A metal line on a 1 mm slab of fused silica carries an alternating current of frequency $f$ and senses its own temperature oscillation at $2f$. The slope of the in-phase temperature against $\ln f$ gives an apparent conductivity $\kappa$, inversely proportional to the steepness. The curves show this $\kappa$, computed from the heat equation for infinitely long lines with uniform heat flux under the metal.

The back of the slab is either insulated or held at fixed temperature. **Identify which from the shape of the curves. Then choose the widest line that keeps $\kappa$ within 1 % from 2 to 20 Hz, even if the metal evens out the temperature across its width.**

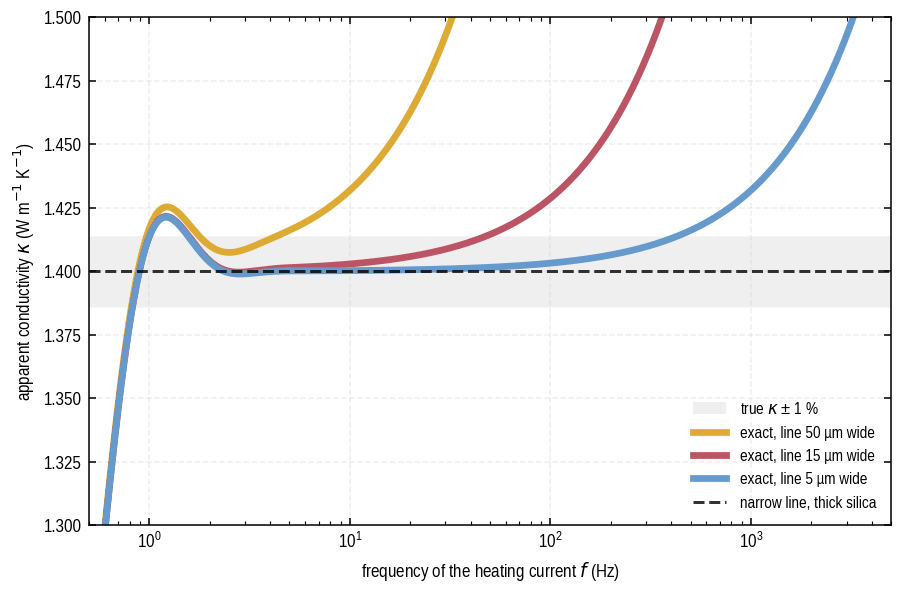

**Which end belongs to the slab?** On the left, the curves nearly merge despite a tenfold range of widths. That distortion comes from the depth. On the right they fan out, so there the width matters.

**Which back face?** Treat the back as a mirror for thermal waves. With slab thickness $d$ and diffusivity $D = 8.75\times10^{-7}$ m²/s, the wave decays over $\delta=\sqrt{D/(2\pi f)}$ and returns after a path $2d$. For a narrow line and a fixed-temperature back, the leading reflection changes the normalized slope from $-\tfrac12$ to

$$-\tfrac12+A\cos\!\left(\frac{2d}{\delta}-\frac{\pi}{8}\right),\qquad A>0,$$

where $A$ shrinks rapidly as $f$ rises. An insulated back reverses the sign of the cosine term.

The cosine vanishes when $2d/\delta = 3\pi/2+\pi/8 = 5.11$, which gives $f\approx0.9$ Hz. Compare this with the place where the steep left flank meets the dashed line. Both kinds of back share that crossing; its direction separates them. Just below it the cosine is negative, so a fixed-temperature back steepens the slope and lowers $\kappa$. Just above it, $\kappa$ is too high. An insulated back would give the opposite order.

The curves climb from below and overshoot: **the back is held at fixed temperature.** The low values on the left are an interference effect. Far below the plotted range, at 0.02 Hz, the line nearly follows its steady temperature, the slope almost vanishes, and the apparent $\kappa$ becomes very large.

**Which width?** By 2 Hz the hump has fallen back into the grey band, so the upper limit decides. Width $w$ matters through its ratio to $\delta$, so the width error depends on $fw^2$. Read the frequency $f_{\rm exit}$ at which the red curve finally leaves the band, then scale:

$$w_{\rm flux}=15\ \text{µm}\,\sqrt{\frac{f_{\rm exit}}{20\ \text{Hz}}}\approx 23\ \text{µm}.$$

This is the limit for uniform flux. Metal that evens out the temperature sends more heat out near its edges, which raises the width error by up to half. At fixed $f$ that error grows as $w^2$, so the limit shrinks to $23/\sqrt{1.5}\approx19$ µm.

**Choose 18 µm**, which leaves a small margin. The yellow line fails because its exit comes only a few hertz above the hump, leaving no usable decade.

This 1 % covers only width and depth. Place the voltage taps several $\delta$ inside the heater's ends, and correct separately for air, heat stored in the metal and electrical self-heating.